# Nickel uptake in a small tin pot: what changes if…?

A nickel plate of wetted area $A$ dissolves in a volume $V$ of molten tin. Let $C$ be the dissolved nickel mass per volume of melt, with starting value $C_0$ below the solubility $C_s$.

**Premises.** The melt is well stirred, so $C$ is uniform outside a thin film at the plate. The melt touching the plate is at $C_s$, and the flux through the film is $k(C_s-C)$. $A$, $V$, $k$ and $C_s$ stay constant during a run, and the plate outlasts it.

## The law

The nickel balance of the melt is

$$V\frac{dC}{dt}=kA\,(C_s-C).$$

The undersaturation $C_s-C$ therefore decays exponentially with time constant $\tau=V/(kA)$:

$$C(t)=C_s-(C_s-C_0)\,e^{-kAt/V}.$$

With $x=t/\tau$, the nickel mass taken up is

$$m=V(C-C_0)=V(C_s-C_0)\,(1-e^{-x}).$$

Its initial rate is $kA(C_s-C_0)$ and its ceiling is $V(C_s-C_0)$.

## Question

The base run has $A=$ 4 cm², $V=$ 10 cm³, $C_0=$ 3 kg/m³ and $t=$ 300 s. The model uses the assumed values $C_s=$ 15 kg/m³ and $k=$ 0.005 cm/s. How does $m$ at this same $t$ respond to each change below, with $k$ and $C_s$ held fixed?

1. A second identical plate doubles $A$.
2. A larger pot doubles $V$.
3. The melt is preloaded to $C_0=$ 9 kg/m³.
4. $A$ and $V$ are both doubled.

## Predict by reasoning

1. **Up, but less than double.** Uptake starts twice as fast, but the melt loads sooner, which weakens the driving undersaturation.
2. **Up, but less than double.** The initial mass rate is unchanged. The larger melt loads more slowly, so the rate stays higher. The concentration gain $C-C_0$ goes *down*.
3. **Halved at every time.** The undersaturation $C_s-C_0$ is halved, while $\tau$ is unchanged.
4. **Exactly doubled.** $\tau$ is unchanged and the ceiling doubles.

## Check by calculation

For the base run, $\tau=$ 500 s and $x=$ 0.600. Doubling $A$ replaces $x$ by $2x$; doubling $V$ replaces $x$ by $x/2$ and doubles the prefactor. Factoring the differences of exponentials gives the ratios to the base run,

$$f_A=1+e^{-x},\qquad f_V=\frac{2}{1+e^{-x/2}},$$

for doubled area and doubled volume respectively.

| Run | Factor on $m$ | Value | $m$ (g) | $C-C_0$ (kg/m³) |
|---|---|---|---|---|
| Base | one | 1 | 0.0541 | 5.41 |
| Area doubled | $f_A$ | 1.55 | 0.0839 | 8.39 |
| Volume doubled | $f_V$ | 1.15 | 0.0622 | 3.11 |
| Preloaded | one half | 0.500 | 0.0271 | 2.71 |
| Both doubled | two | 2 | 0.108 | 5.41 |

## Which helps more: area or volume?

Here the second plate adds more uptake than the larger pot. The order depends on time. Setting the two factors equal, with $u=e^{-x/2}$, gives

$$1+u^2=\frac{2}{1+u}\quad\Longrightarrow\quad u+u^2+u^3=1.$$

The left side of the last equation rises with $u$, so there is one positive root, $u=$ 0.544. It corresponds to $t=\tau\ln(1/u^2)=$ 609 s in the model. Before that time, doubling the area gives the larger uptake; after it, doubling the volume does.

The factor for doubled area falls from 2 toward 1 as the run lengthens, while the factor for doubled volume climbs from 1 toward 2. Both are plotted against $t$, each relative to the base run at the same time, with base values $A=$ 4 cm² and $V=$ 10 cm³ and with $k=$ 0.005 cm/s held fixed. The vertical line marks their crossing at 609 s.

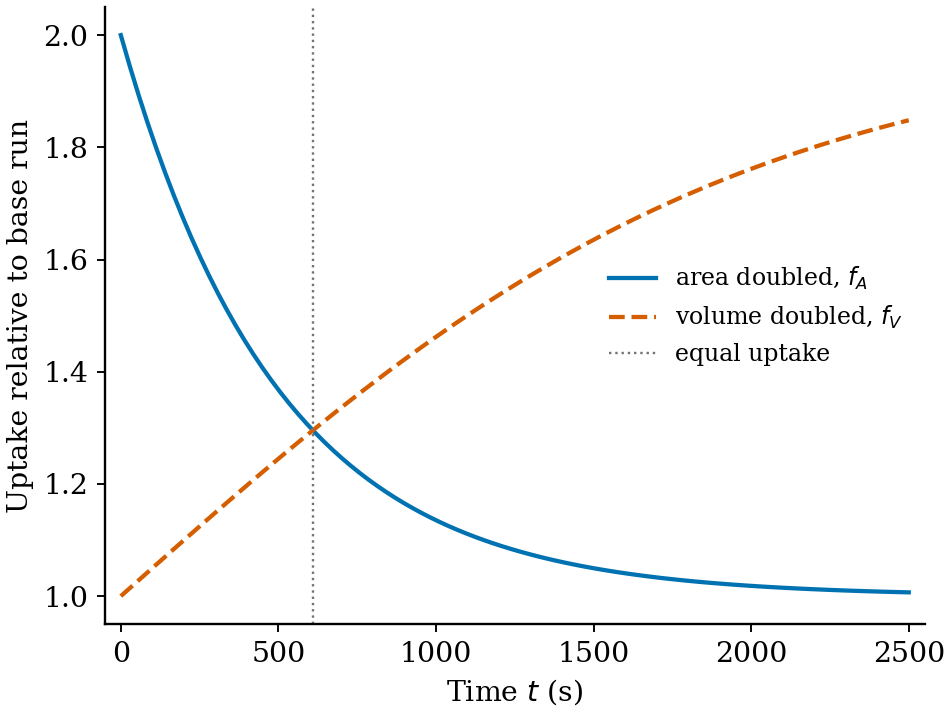

